# Which way does the bridging time move? Dendrites between redistribution lines

Two parallel redistribution lines in a package are 2 µm apart and carry a bias of 1 V. A continuous water film with dissolved metal chloride fills the gap. Metal dissolves from the positive line (the anode) and deposits on the negative line (the cathode), from which a dendrite grows across the gap.

**Question.** How does the time to bridge the gap respond, in sign and in size, to each of these changes?

1. The gap shrinks to 1 µm.
2. The bias rises to 3 V.
3. Gap and bias are both halved, so that the initial field stays the same.
4. The salt concentration doubles.
5. The anion becomes less mobile.
6. The supply holds the initial current instead of the voltage.
7. A resistor is put in series with the lines, and the salt concentration is then doubled.

Each change starts from the original condition. Each answer begins with reasoning and is then calculated.

## The law behind the answers

### Premises and signs

Distance $x$ runs from the cathode at $x=0$ to the anode at $x=L$. The symbols $E$, $V$ and the mobilities are positive magnitudes. Anions drift toward the anode at speed $\mu_a E$, and cations drift toward the cathode at speed $\mu_c E$. The model uses these premises:

- The electrolyte is dilute and binary, with one kind of anion of charge $-q$ and one kind of cation of charge $+zq$. Mobilities are constant, and the liquid is at rest.
- Ahead of the front, the solution is neutral and uniform. Ions move there by drift, without diffusion.
- The current is high enough to deplete the solution at the growing front. The liquid behind the front holds no ions, and the transition layer is thin, with a constant ion content.
- The front advances evenly along the lines when averaged over its branches. All current at the front deposits metal.
- Dendrite and lines conduct perfectly. Voltage drops at the electrodes, in the transition layer and in the layer of salt collected at the anode are left out.

These premises hold until contact.

### Why the front follows the anions

Place an imaginary plane just ahead of the front and let it move with the front at speed $v$. Anions of number density $n_a$ cross this plane, in the direction away from the cathode, at the net rate per area

$$
n_a(\mu_a E-v).
$$

No anions are left behind the front, and the content of the transition layer is constant. The net rate must therefore be zero:

$$
v=\mu_a E .
$$

The front keeps pace with the receding anions.

### From speed to time

Let $g$ be the remaining gap. The full bias $V$ drops uniformly over it, so $E=V/g$ and

$$
\frac{dg}{dt}=-\frac{\mu_a V}{g}.
$$

Separating the variables and integrating from $g=L$ to $g=0$ gives

$$
t_b=\int_0^L\frac{g}{\mu_a V}\,dg=\frac{L^2}{2\mu_a V}.
$$

Integrating to an intermediate time instead gives $g=L\sqrt{1-t/t_b}$. The front accelerates as the gap closes. When half the gap is left, $1-t/t_b=1/4$, so three quarters of the bridging time has passed.

### The reference case

Assume an anion mobility of 8 × 10⁻⁸ m²/(V s) for the model chloride solution. The initial field is 0.500 V/µm, and the initial front speed is 0.0400 m/s. The law gives

$$
t_0=\frac{L^2}{2\mu_a V},
$$

which is 25 µs. This time belongs to the model with its assumed mobility. It counts from the moment at which the depleted front has formed.

## Change 1: a narrower gap

**Reasoning.** Halving the gap acts twice. The front has half the distance to travel, and at the same bias the field is doubled at each corresponding fraction of the path. Half the distance at twice the speed takes a quarter of the time. The bridging time must fall, and by more than the gap does.

**Calculation.** With gap $L'$,

$$
\frac{t_1}{t_0}=\left(\frac{L'}{L}\right)^2 .
$$

For 1 µm the ratio is 0.250, and the time is 6.25 µs.

The same square governs a small loss of spacing. If the gap is 1.9 µm, it is narrower by 5 %, and the bridging time falls by 9.75 %. The first-order estimate follows from the logarithm of the law:

$$
\frac{dt_b}{t_b}=2\frac{dL}{L}-\frac{dV}{V}-\frac{d\mu_a}{\mu_a}.
$$

It gives a fall of 10 %. The difference is the square of the fractional change in gap.

## Change 2: a higher bias

**Reasoning.** The distance is unchanged. At every position of the front, the field grows in proportion to the bias, and so does the speed. Tripling the bias therefore cuts the time to one third. The bias acts once, whereas the gap acts twice.

**Calculation.** With bias $V'$,

$$
\frac{t_2}{t_0}=\frac{V}{V'} .
$$

At 3 V the ratio is 0.333, and the time is 8.33 µs.

The two responses can be traded against each other. To keep the original bridging time at the higher bias, $L^2/V$ must stay constant. The gap must then grow by the factor $\sqrt{V'/V}$, to 3.46 µm.

## Change 3: a smaller gap at the same initial field

**Reasoning.** It is tempting to expect no change, because the initial field and the initial front speed are the same. But the front now has half as far to go. At each corresponding fraction of the path its speed equals that of the reference case, so the time is halved. The initial field alone does not fix the bridging time.

**Calculation.** Write the initial field as $E_0=V/L$. The law becomes

$$
t_b=\frac{L}{2\mu_a E_0}.
$$

At fixed $E_0$ the time is proportional to the gap. For 1 µm and 0.5 V the ratio is 0.500, and the time is 12.5 µs.

This result separates the two effects in change 1. Halving the distance gives one factor of 1/2, and doubling the field gives the other.

## Change 4: twice the salt

**Reasoning.** Twice the salt doubles the conductivity, and with it the current. Twice the metal arrives per second, so a faster dendrite seems likely. The front, however, must still move at the anion drift speed, which does not contain the concentration. The extra metal must make the deposit denser. The predicted change in time is zero.

**Calculation.** The metal content of the deposit follows from the same moving plane. Cations of density $n_c$ approach the front at the relative speed $\mu_cE+v$. The front sweeps out volume per area at the rate $v$. The mean number of metal atoms per volume, averaged over branches and the liquid between them, is therefore

$$
n_m=n_c\frac{\mu_cE+v}{v}=n_c\left(1+\frac{\mu_c}{\mu_a}\right).
$$

Neutrality requires $zn_c=n_a$. The model takes an assumed cation charge number of 2, an assumed cation mobility of 5 × 10⁻⁸ m²/(V s) and an assumed anion density of 6 × 10¹⁸ cm⁻³. The deposit then contains 4.88 × 10¹⁸ metal atoms per cm³. Doubling the salt raises this to 9.75 × 10¹⁸ cm⁻³.

The charge balance confirms the zero response. With $A$ for the cross-section of the film normal to the current, the current and the charge needed for bridging are

$$
I=qn_a(\mu_a+\mu_c)AE,\qquad Q=zqn_mAL .
$$

Both are proportional to the salt concentration. At a given front position the current doubles, but so does the charge needed for the next step. The time stays at 25 µs.

## Change 5: a less mobile anion

**Reasoning.** The front moves with the anions. If they drift more slowly in the same field, the front slows by the same factor and the bridging time rises. A change in cation mobility would not change the time at fixed voltage. It would change the current and the metal content together.

**Calculation.** Let the anion mobility fall to an assumed 5 × 10⁻⁸ m²/(V s), with the cation mobility unchanged. Then

$$
\frac{t_5}{t_0}=\frac{\mu_a}{\mu_a'} .
$$

The ratio is 1.60, and the time is 40 µs.

The charge balance gives the same answer by another route. At the same field, the current is multiplied by 0.769, because $\mu_a+\mu_c$ is smaller. The metal content per volume is multiplied by 1.23, because $1+\mu_c/\mu_a$ is larger. More metal must be delivered by less current, and the quotient of the two factors is 1.60.

## Change 6: constant current instead of constant voltage

**Reasoning.** At constant voltage, the field rises as the gap closes, and the front accelerates. A supply that holds the initial current removes this acceleration. The concentration ahead of the front is uniform, so constant current means constant field. The front keeps its initial speed, and the time must rise.

**Calculation.** The speed stays at $\mu_aV/L$, where $V$ is the initial voltage. Hence

$$
t_6=\frac{L}{\mu_aV/L}=\frac{L^2}{\mu_aV}=2t_0 .
$$

The time doubles to 50 µs. The supply voltage falls in proportion to the remaining gap, as $Vg/L$.

## Change 7: a series resistor

**Reasoning.** A resistor takes part of the bias, so the front starts more slowly and the time rises. The size needs more care. The resistance of the electrolyte falls as the gap closes, and the resistor takes a growing share of the bias. It slows the front most, as a factor, near the end. The time must therefore rise by more than the initial loss of speed suggests.

**Calculation.** Let the film between the lines have a height of 3 µm and a length of 100 µm along the lines. These two dimensions give the cross-section $A$. The initial resistance of the electrolyte is

$$
R_0=\frac{L}{qn_a(\mu_a+\mu_c)A},
$$

or 53.3 kΩ in the model. Later it is $R_0g/L$. Let $R_s$ be the series resistance and $\rho=R_s/R_0$. The voltage divider gives the field in the remaining gap:

$$
E=\frac{1}{g}\,V\frac{g/L}{g/L+\rho}=\frac{V}{g+\rho L}.
$$

The bridging time is then

$$
t_7=\int_0^L\frac{g+\rho L}{\mu_aV}\,dg
=\frac{L^2}{2\mu_aV}(1+2\rho).
$$

For a resistor of 20 kΩ, $\rho$ is 0.375. The initial speed is divided by $1+\rho$, which is 1.37. The time is multiplied by $1+2\rho$, which is 1.75, and becomes 43.7 µs.

### Now double the salt

**Reasoning.** In change 4 the concentration dropped out because the current could double. With a resistor in the circuit, a larger current costs a larger voltage drop outside the gap. The current therefore less than doubles at a given front position, while the charge needed for the next step still doubles. More salt now *delays* bridging.

**Calculation.** Doubling the salt halves $R_0$ and doubles $\rho$. The time becomes

$$
t_{7}'=t_0(1+4\rho),
$$

or 62.5 µs. This is 1.43 times the value with the resistor and the original salt. The zero response of change 4 thus depends on the premise that the full voltage stays across the gap.

How does the circuit change the front's progress across the gap? The plot shows the time at which the front reaches each position, for a gap of 2 µm, an initial supply voltage of 1 V, an anion mobility of 8 × 10⁻⁸ m²/(V s) and, where present, a series resistor of 20 kΩ. The line for constant current is straight, while the other curves flatten as the front accelerates; with the resistor and the original salt, the front at first lags behind the one at constant current but bridges the gap sooner, whereas with doubled salt it stays behind throughout.

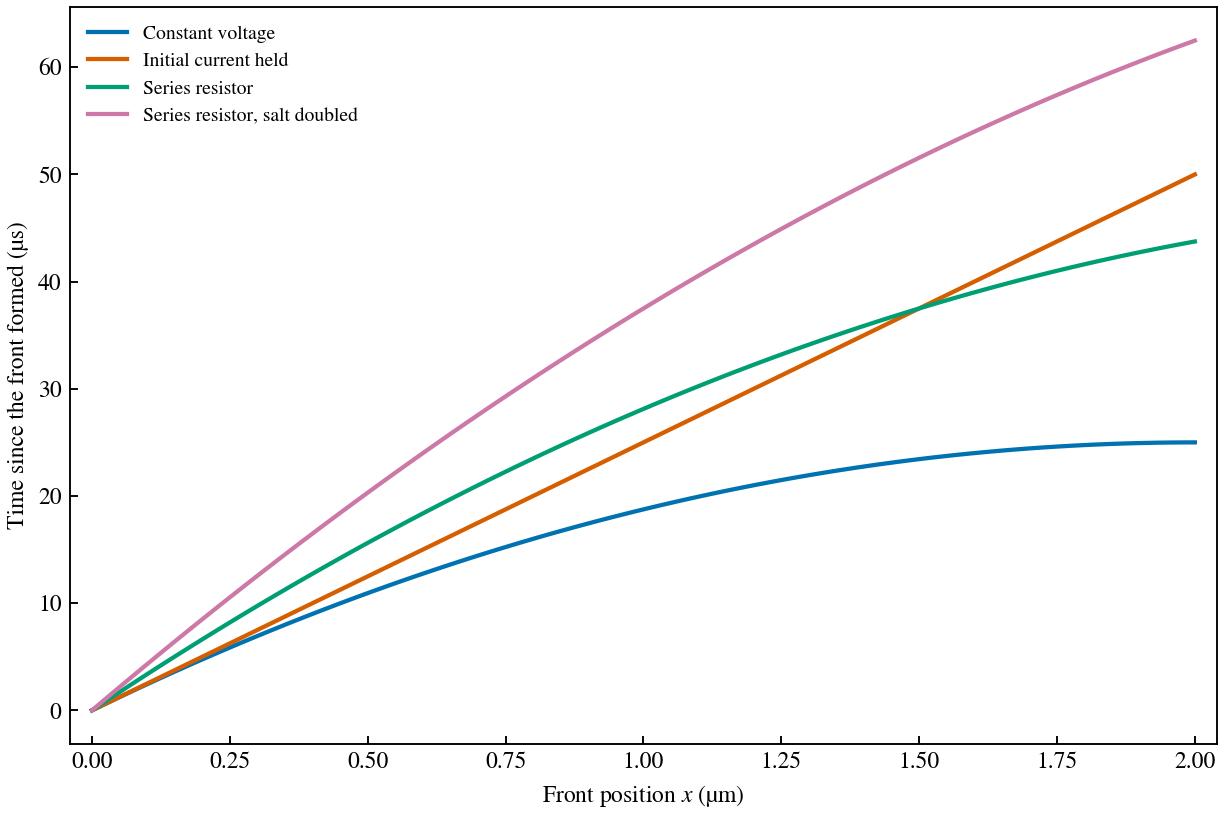

## The responses side by side

| Change from the reference case | Time (µs) | Ratio to reference | Cause |
|---|---:|---:|---|
| None | 25 | 1 | Full bias across the remaining gap |
| Gap 1 µm | 6.25 | 0.250 | Shorter path and higher field |
| Bias 3 V | 8.33 | 0.333 | Higher field |
| Gap and bias halved | 12.5 | 0.500 | Shorter path at equal speed |
| Salt doubled | 25 | 1 | Current and metal demand both double |
| Slower anion | 40 | 1.60 | Slower front |
| Initial current held | 50 | 2 | No acceleration |
| Series resistor | 43.7 | 1.75 | Bias lost outside the gap |
| Series resistor, salt doubled | 62.5 | 2.50 | Larger loss outside the gap |

To predict a response, first ask how the change alters the distance, then how it alters the field at each front position, and finally how it alters the anion mobility. At fixed voltage across the gap, these three steps give the factors $L^2$, $1/V$ and $1/\mu_a$. If the circuit changes the voltage across the gap during growth, the field must be inserted into $v=\mu_aE$ and integrated anew.